# Halogen site competition gives no etch-rate maximum in Cl₂/HBr mixtures

## Statement

Let silicon be etched by Cl and Br atoms that compete for the same surface sites and are removed, together with silicon, by ion impact. If the ion flux and the surface coefficients are fixed, and the two neutral fluxes at the surface are blended linearly, the steady etch rate is a monotonic function of the mixture fraction. No mixture then etches faster than the faster pure gas or slower than the slower one.

### Notation and premises

Index 1 denotes Cl and index 2 denotes Br. The mixture fraction $f$ is the HBr fraction of the feed, so $f=0$ is pure Cl₂ and $f=1$ is pure HBr. The neutral fluxes $\Gamma_i$ and the ion flux $\Gamma_{\rm ion}$ are those arriving at the etched surface, which in a trench is the floor. The yield $Y$ is the mean number of silicon atoms removed per incident ion. For a solid of atomic density $n$ the etch rate is $R=\Gamma_{\rm ion}Y/n$.

- **P1, sites.** The surface has one kind of site, with areal density $n_s$. A site is vacant or holds one halogen atom. The occupied fractions are $\theta_1$ and $\theta_2$, and the vacant fraction is $u=1-\theta_1-\theta_2$. Hydrogen from HBr occupies no site and removes no silicon.
- **P2, adsorption.** An atom of species $i$ sticks with probability $s_i$ on a vacant site and does not stick on an occupied one.
- **P3, linear ion-assisted removal.** Species $i$ causes the removal of $Y_i\Gamma_{\rm ion}\theta_i$ silicon atoms per unit area and time, so $Y_i$ is the yield of a surface fully covered by that species. Each of these silicon atoms takes $x_i$ halogen atoms with it on average. No other process removes silicon or halogen, and the products do not return.
- **P4, fixed bombardment and coefficients.** The ion energy, $\Gamma_{\rm ion}$, $n_s$, $s_i$, $x_i$ and $Y_i$ are positive and independent of $f$.
- **P5, linear blending.** The neutral fluxes at the surface are $\Gamma_1=(1-f)\Gamma_1^0$ and $\Gamma_2=f\,\Gamma_2^0$, with positive constants $\Gamma_i^0$.

### Result

Under P1–P3 the steady yield is

$$Y=\frac{Y_1a_1+Y_2a_2}{1+a_1+a_2},\qquad a_i=\frac{s_i\Gamma_i}{x_iY_i\Gamma_{\rm ion}}. \tag{1}$$

The number $a_i$ is the ratio of the adsorption flux on a bare surface to the halogen removal flux from a full one. Its value $A_i$ in the pure gas, and the yield $y_i$ in the pure gas, are

$$A_i=\frac{s_i\Gamma_i^0}{x_iY_i\Gamma_{\rm ion}},\qquad y_i=\frac{Y_iA_i}{1+A_i}. \tag{2}$$

Under P1–P5 the yield of a mixture is a weighted mean of the two pure-gas yields:

$$Y(f)=(1-w)\,y_1+w\,y_2,\qquad w=\frac{f\,(1+A_2)}{(1-f)(1+A_1)+f\,(1+A_2)}. \tag{3}$$

The weight $w$ rises strictly from 0 to 1 as $f$ goes from 0 to 1. Hence $Y$ and $R$ increase strictly if $y_2>y_1$, decrease strictly if $y_2<y_1$, and are constant if $y_2=y_1$. A steady rate that exceeds both pure-gas rates at some intermediate composition implies that at least one of P1–P5 is violated.

Site competition can still bend the curve. The weight reaches $1/2$ at $f=(1+A_1)/(2+A_1+A_2)$, so the gas with the larger $A_i$ carries the larger weight over more than half of the composition range.

### A model silicon trench

Take a long trench in crystalline silicon with vertical walls and aspect ratio $\Lambda$, defined as depth over width. The geometry is held fixed while the steady state is evaluated. Ions of energy 200 eV arrive vertically and reach the floor without loss. Neutral atoms enter with an isotropic distribution and fly without collisions. The sidewalls are taken to absorb every atom that strikes them.

Describe a direction by the angle $\varphi$ from the vertical within the cross-section and the angle $\psi$ out of that plane. The flux on the floor carries the factor $\cos\varphi\cos\psi$, and the solid angle is $\cos\psi\,d\psi\,d\varphi$. From the centre of the floor the opening spans $|\varphi|<\varphi_m$, with $\tan\varphi_m=1/(2\Lambda)$. The fraction of the open-surface flux that arrives there is

$$T=\frac1\pi\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi\int_{-\varphi_m}^{\varphi_m}\cos\varphi\,d\varphi=\sin\varphi_m=\frac{1}{\sqrt{1+4\Lambda^2}}.$$

Let the fluxes above the trench be $(1-f)\Gamma_1^{\rm top}$ and $f\,\Gamma_2^{\rm top}$. Since $T$ depends on neither composition nor coverage, P5 holds at the centre of the floor with $\Gamma_i^0=T\,\Gamma_i^{\rm top}$. Equation (2) becomes

$$\frac1{y_i}=\frac1{Y_i}+\frac1{TB_i},\qquad B_i=\frac{s_i\Gamma_i^{\rm top}}{x_i\Gamma_{\rm ion}}. \tag{4}$$

Suppose that $Y_1>Y_2$ and $B_2>B_1$. Subtracting the two equations (4) shows that $y_2>y_1$ when $T$ is below

$$T^*=\frac{1/B_1-1/B_2}{1/Y_2-1/Y_1},$$

and that $y_2<y_1$ when $T$ is above it. If $T^*<1$, the trend with $f$ reverses at the aspect ratio $\Lambda^*=\tfrac12\sqrt{1/T^{*2}-1}$.

The following parameters are all assumed, and the rates obtained from them belong to the model.

| Assumed parameter | Value |
|---|---|
| Atomic density $n$ | 5 × 10²² cm⁻³ |
| Ion flux $\Gamma_{\rm ion}$ | 10¹⁶ cm⁻² s⁻¹ |
| Cl flux $\Gamma_1^{\rm top}$ | 5 × 10¹⁷ cm⁻² s⁻¹ |
| Br flux $\Gamma_2^{\rm top}$ | 10¹⁸ cm⁻² s⁻¹ |
| Sticking probability $s_1=s_2=s$ | 0.4 |
| Halogen atoms per silicon atom $x_1=x_2$ | 2 |
| Yield $Y_1$ at 200 eV | 2 |
| Yield $Y_2$ at 200 eV | 1 |

They give $B_1=$ 10, $B_2=$ 20, $T^*=$ 0.100 and $\Lambda^*=$ 4.97. Equation (1) then gives these rates at the centre of the floor, in nm/s.

| $f$ | $\Lambda=0$ | $\Lambda=$ 2 | $\Lambda=\Lambda^*$ | $\Lambda=$ 10 |
|---|---|---|---|---|
| 0 | 3.33 | 2.19 | 1.33 | 0.799 |
| 1/4 | 2.56 | 1.94 | 1.33 | 0.869 |
| 1/2 | 2.22 | 1.80 | 1.33 | 0.922 |
| 3/4 | 2.03 | 1.72 | 1.33 | 0.965 |
| 1 | 1.90 | 1.66 | 1.33 | 0.999 |

Adding HBr slows the model etch below $\Lambda^*$ and speeds it up above $\Lambda^*$. The reversal passes through a curve that is flat in $f$, so no maximum appears at any aspect ratio.

The mixture fraction $f$ runs from pure Cl₂ to pure HBr in the figure, which shows the rate at the centre of the floor for the four tabulated aspect ratios, with absorbing sidewalls and the assumed parameters held fixed. The rate falls monotonically for $\Lambda=0$ and $\Lambda=$ 2, is constant at $\Lambda^*=$ 4.97, and rises monotonically for $\Lambda=$ 10. The three sloping curves are steepest at the Cl₂ end because $A_2>A_1$, so site competition bends them without producing an extremum between the pure gases.

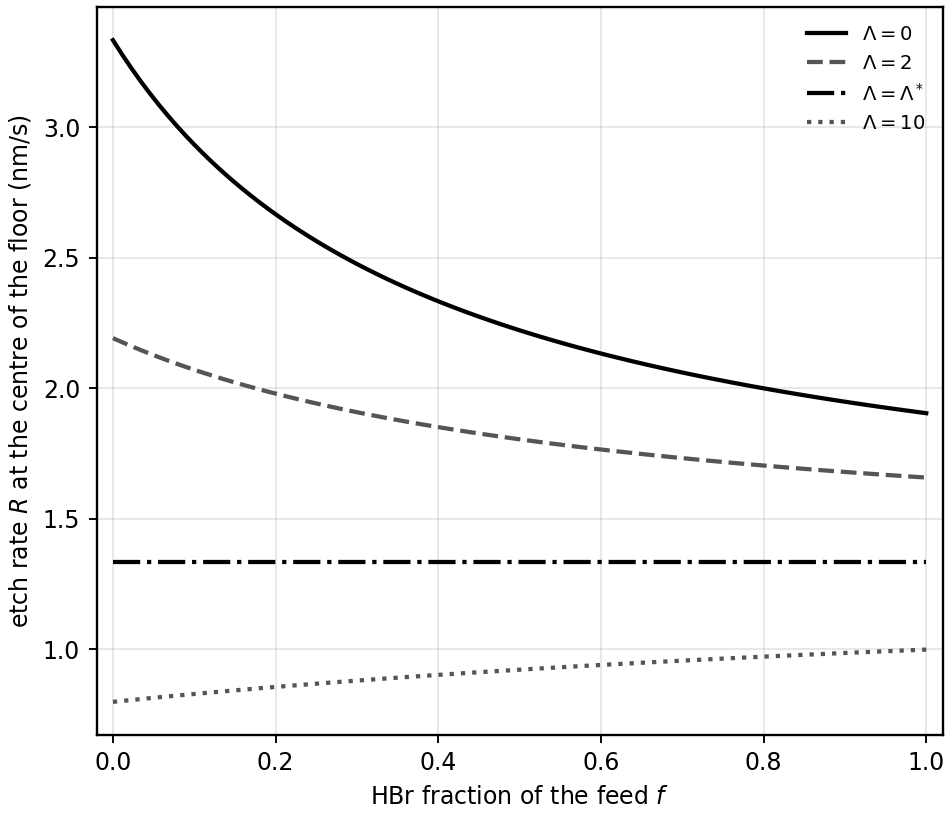

## First derivation: coverage balance and the sign of the slope

### Steady coverages

By P2 species $i$ is adsorbed at the rate $s_i\Gamma_iu$ per unit area. By P3 it is removed at the rate $x_iY_i\Gamma_{\rm ion}\theta_i$. Dividing both by $n_s$ gives

$$\frac{d\theta_i}{dt}=k_i\,(1-\theta_1-\theta_2)-r_i\theta_i,\qquad k_i=\frac{s_i\Gamma_i}{n_s},\qquad r_i=\frac{x_iY_i\Gamma_{\rm ion}}{n_s}. \tag{5}$$

These equations form the linear system

$$\frac{d}{dt}\begin{pmatrix}\theta_1\\ \theta_2\end{pmatrix}=\begin{pmatrix}k_1\\ k_2\end{pmatrix}-\mathbf M\begin{pmatrix}\theta_1\\ \theta_2\end{pmatrix},\qquad \mathbf M=\begin{pmatrix}k_1+r_1&k_1\\ k_2&k_2+r_2\end{pmatrix}.$$

The determinant of $\mathbf M$ is $r_1r_2+k_1r_2+k_2r_1$, which is positive, so there is one steady state. The discriminant of the characteristic polynomial is $(k_1+r_1-k_2-r_2)^2+4k_1k_2$, which is not negative, so the eigenvalues are real. Their sum and product are positive, so both are positive. Every initial coverage therefore relaxes to the same steady state, and the steady yield is a single-valued function of $f$.

Setting the time derivatives in (5) to zero gives $\theta_i=(k_i/r_i)\,u=a_iu$. The site sum $u+\theta_1+\theta_2=1$ then fixes

$$u=\frac1{1+a_1+a_2},\qquad \theta_i=\frac{a_i}{1+a_1+a_2}.$$

By P3 the yield is $Y=Y_1\theta_1+Y_2\theta_2$. Inserting the coverages gives (1), from which the site density has cancelled.

### Dependence on composition

By P4 and P5, $a_1=(1-f)A_1$ and $a_2=fA_2$. Define $N_i=Y_iA_i$ and $D_i=1+A_i$, so that $y_i=N_i/D_i$. Writing the 1 in the denominator of (1) as $(1-f)+f$ gives

$$Y=\frac{N(f)}{D(f)},\qquad N=(1-f)N_1+fN_2,\qquad D=(1-f)D_1+fD_2.$$

Both $N$ and $D$ are linear in $f$, and $D>1$ on the whole interval $0\le f\le1$. The quotient rule gives $dY/df=(N'D-ND')/D^2$, with $N'=N_2-N_1$ and $D'=D_2-D_1$. Collect the terms of the numerator that multiply $1-f$ and those that multiply $f$:

$$\begin{aligned}N'D-ND'&=(1-f)\,\big[(N_2-N_1)D_1-N_1(D_2-D_1)\big]\\&\quad+f\,\big[(N_2-N_1)D_2-N_2(D_2-D_1)\big].\end{aligned}$$

Each bracket equals $N_2D_1-N_1D_2$, so the numerator does not depend on $f$. With $N_i=y_iD_i$ the slope is

$$\frac{dY}{df}=\frac{N_2D_1-N_1D_2}{D^2}=\frac{(1+A_1)(1+A_2)}{D(f)^2}\,(y_2-y_1). \tag{6}$$

The factor in front of $y_2-y_1$ is positive and finite. The slope therefore has the sign of $y_2-y_1$ at every composition, and if it vanishes at one composition it vanishes at all of them. The factor $\Gamma_{\rm ion}/n$ is constant by P4, so the same holds for $R$.

To recover (3), note that $D-fD'=D_1$, so the derivative of $f/(D_1D)$ is $1/D^2$. Integrating (6) from $f=0$, where $Y=y_1$, gives

$$Y=y_1+(y_2-y_1)\,\frac{fD_2}{D}.$$

This is (3) with $w=fD_2/D$. The derivative $dw/df=D_1D_2/D^2$ is positive, which completes the proof.

## Second derivation: the history of a single site

This route counts events on one site over a long time. It uses neither the coverage equations nor a derivative with respect to $f$.

### The random process

A site alternates between vacancy and occupation. While it is vacant, it captures atoms of the two species as independent Poisson processes. By P2 their rates are the sticking fluxes per site, $k_i=s_i\Gamma_i/n_s$.

Each capture starts an occupation, which ends when the halogen atom is removed. The durations of the occupations by species $i$ are independent and identically distributed, with a finite mean $\tau_i$. Each occupation is credited with its share of the removed silicon, and these credits are likewise independent and identically distributed, with mean $m_i$. Neither distribution depends on $f$ or on the state of other sites.

The two means follow from the definitions of $x_i$ and $Y_i$. One halogen atom leaves per occupation and $x_i$ leave per silicon atom, so $m_i=1/x_i$. A surface whose sites were refilled at once with species $i$ would lose $n_sm_i/\tau_i$ silicon atoms per unit area and time. That surface is fully covered, so this loss equals $Y_i\Gamma_{\rm ion}$. Thus

$$m_i=\frac1{x_i},\qquad \tau_i=\frac{n_s}{x_iY_i\Gamma_{\rm ion}}. \tag{7}$$

### Counting on a vacancy clock

Introduce a clock that runs while the site is vacant and stops while it is occupied, and call its reading $t_v$. On this clock the occupations take no time. The captures of the two species are then two uninterrupted Poisson processes that do not interfere with each other.

Let $c_i$ be the number of captures of species $i$ up to the reading $t_v$. By the strong law of large numbers, $c_i/t_v\to k_i$ with probability one as $t_v\to\infty$. By the same law, these captures account for an occupied time that approaches $\tau_i$ per capture and for a silicon credit that approaches $m_i$ per capture.

The real elapsed time $t$ is the vacant time plus all the occupied time. If $Z$ is the total silicon credit, then

$$\frac{t}{t_v}\to1+k_1\tau_1+k_2\tau_2,\qquad \frac{Z}{t_v}\to k_1m_1+k_2m_2.$$

Both $t$ and $Z$ are nondecreasing, and any instant within an occupation lies between two clock readings whose ratio tends to one. The limit of $Z/t$ is therefore the same wherever the observation is stopped. All sites have the same statistics, so the yield is $n_s/\Gamma_{\rm ion}$ times this limit:

$$Y=\frac{n_s}{\Gamma_{\rm ion}}\,\frac{k_1m_1+k_2m_2}{1+k_1\tau_1+k_2\tau_2}. \tag{8}$$

From (7), $k_i\tau_i=a_i$ and $n_sk_im_i/\Gamma_{\rm ion}=Y_ia_i$. Equation (8) is thus equation (1).

### Sorting the history into two pure-gas records

By P5 the capture rates are $k_1=(1-f)\kappa_1$ and $k_2=f\kappa_2$, where $\kappa_i=s_i\Gamma_i^0/n_s$ is the rate in the pure gas and $\kappa_i\tau_i=A_i$. For $0<f<1$, divide a long history into two records:

- Record 1 receives all Cl occupations and the vacant time $(1-f)\,t_v$.
- Record 2 receives all Br occupations and the vacant time $f\,t_v$.

Every interval of time and every silicon credit belongs to one record, and none belongs to both.

In the long-time limit, record 1 contains $(1-f)\kappa_1t_v$ captures in the vacant time $(1-f)t_v$, which is $\kappa_1$ captures per unit vacant time. Its occupations have the means $\tau_1$ and $m_1$. These three quantities are those of a site in pure Cl₂, and they determine the yield through (8). Record 1 therefore has the yield $y_1$, whatever the value of $f$. By the same count, record 2 has the yield $y_2$ of pure HBr.

The real durations of the two records are, to leading order in $t_v$,

$$t_1=(1-f)(1+A_1)\,t_v,\qquad t_2=f\,(1+A_2)\,t_v.$$

The silicon removed in the whole history is the sum of that removed in the two records, so

$$Y=\frac{t_1y_1+t_2y_2}{t_1+t_2}.$$

This is (3), with $w=t_2/(t_1+t_2)$ identified as the share of real time that belongs to the HBr record. The ratio of the two shares is

$$\frac{w}{1-w}=\frac{1+A_2}{1+A_1}\,\frac{f}{1-f}. \tag{9}$$

The function $f/(1-f)$ increases strictly from 0 to infinity, and the factor in front of it is a positive constant. Hence $w/(1-w)$, and with it $w$, increases strictly with $f$. Raising $f$ transfers time from a record with yield $y_1$ to a record with yield $y_2$ and changes neither yield. The mean moves monotonically from $y_1$ to $y_2$, which completes the proof.

## What each route assumes

| | Coverage balance | Single-site history |
|---|---|---|
| Object described | Mean coverages of the surface | Sequence of events on one site |
| Adsorption | Rate proportional to the vacant fraction | Poisson capture while vacant |
| Removal | First order in $\theta_i$ at every instant | Independent occupations with finite means |
| Steady state | Stable fixed point of (5) | Long-time average |
| Use of P4 and P5 | $N$ and $D$ are linear in $f$ | Each record is independent of $f$ apart from its length |
| Source of monotonicity | Constant numerator in (6) | Increasing ratio in (9) |

### Premises particular to each route

The first route needs the instantaneous rate law (5). In return it gives the approach to the steady state, at rates equal to the eigenvalues of $\mathbf M$. Its monotonicity step needs no more than a linear $N$ and a linear, positive $D$, and this allows two extensions. Sputtering of vacant sites with a fixed yield $Y_v$ adds $Y_vu$ to the yield, and hence the constant $Y_v$ to $N$. A third adsorbate such as hydrogen, with a capture rate linear in $f$, a fixed first-order removal rate and a fixed yield, adds terms linear in $f$ to $D$ and $N$. Neither addition can produce a maximum.

The second route needs independent, statistically equivalent sites and a time long enough for averaging. It gives no relaxation rate, but it leaves the distribution of occupation times free, because (8) contains its mean alone. Removal may, for example, proceed through two successive ion-induced steps. The result is unchanged provided that the site stays blocked throughout and that the means of the whole occupation are those of (7).

### Premises common to both routes

Both routes use P4 and P5. The two cases below keep P1–P3, and with them equation (1), and show that neither premise can be dropped.

**An ion flux that varies with composition.** Take $Y_1=Y_2$, and choose $s_1\Gamma_1^0/x_1=G$ and $s_2\Gamma_2^0/x_2=2G$, where $G$ is a constant flux. Let the ion flux fall according to $Y_1\Gamma_{\rm ion}=(2-f)G$, in violation of P4. Then $a_1+a_2=(1+f)/(2-f)$, and (1) gives

$$nR=\frac{G}{3}\,(2-f)(1+f)=G\left[\frac34-\frac13\left(f-\frac12\right)^2\right].$$

This equals $2G/3$ in both pure gases and has a maximum of $3G/4$ at $f=1/2$.

**A floor flux that depends on coverage.** Replace the absorbing sidewalls of the model trench by reflecting ones, and treat the floor as uniform. Let $K$ be the probability that an atom entering the trench at either end reaches the other end before returning. Of the atoms striking the floor, the fraction $1-su$ fails to stick, and the fraction $1-K$ of those comes back. For Cl the balance is

$$\Gamma_1=K(1-f)\Gamma_1^{\rm top}+(1-K)(1-su)\,\Gamma_1.$$

Solving it, and the corresponding balance for Br, gives

$$\Gamma_1=\frac{(1-f)\Gamma_1^{\rm top}}{1+bu},\qquad \Gamma_2=\frac{f\,\Gamma_2^{\rm top}}{1+bu},\qquad b=\frac{s(1-K)}{K}.$$

Because $u$ changes with $f$, these fluxes violate P5 even though the fluxes above the trench are blended linearly. Define $\bar B=(1-f)B_1+fB_2$ and $\bar A=(1-f)B_1/Y_1+fB_2/Y_2$. The relations $\theta_i=a_iu$ give $1-u=\bar Au/(1+bu)$ and $Y=\bar Bu/(1+bu)$, that is,

$$bu^2+(\bar A+1-b)\,u-1=0,\qquad Y=\frac{\bar B}{\bar A}\,(1-u).$$

The quadratic equals $-1$ at $u=0$ and $\bar A$ at $u=1$, so its one positive root lies between them. With the parameters of the model trench and an assumed $K=$ 0.04, the rate is 1.76 nm/s in pure Cl₂, 1.97 nm/s at $f=1/2$ and 1.84 nm/s in pure HBr. The middle value exceeds both end values, so the rate has an interior maximum. The surface kinetics are the same as in the trench with absorbing walls, and this maximum comes from their coupling to neutral transport.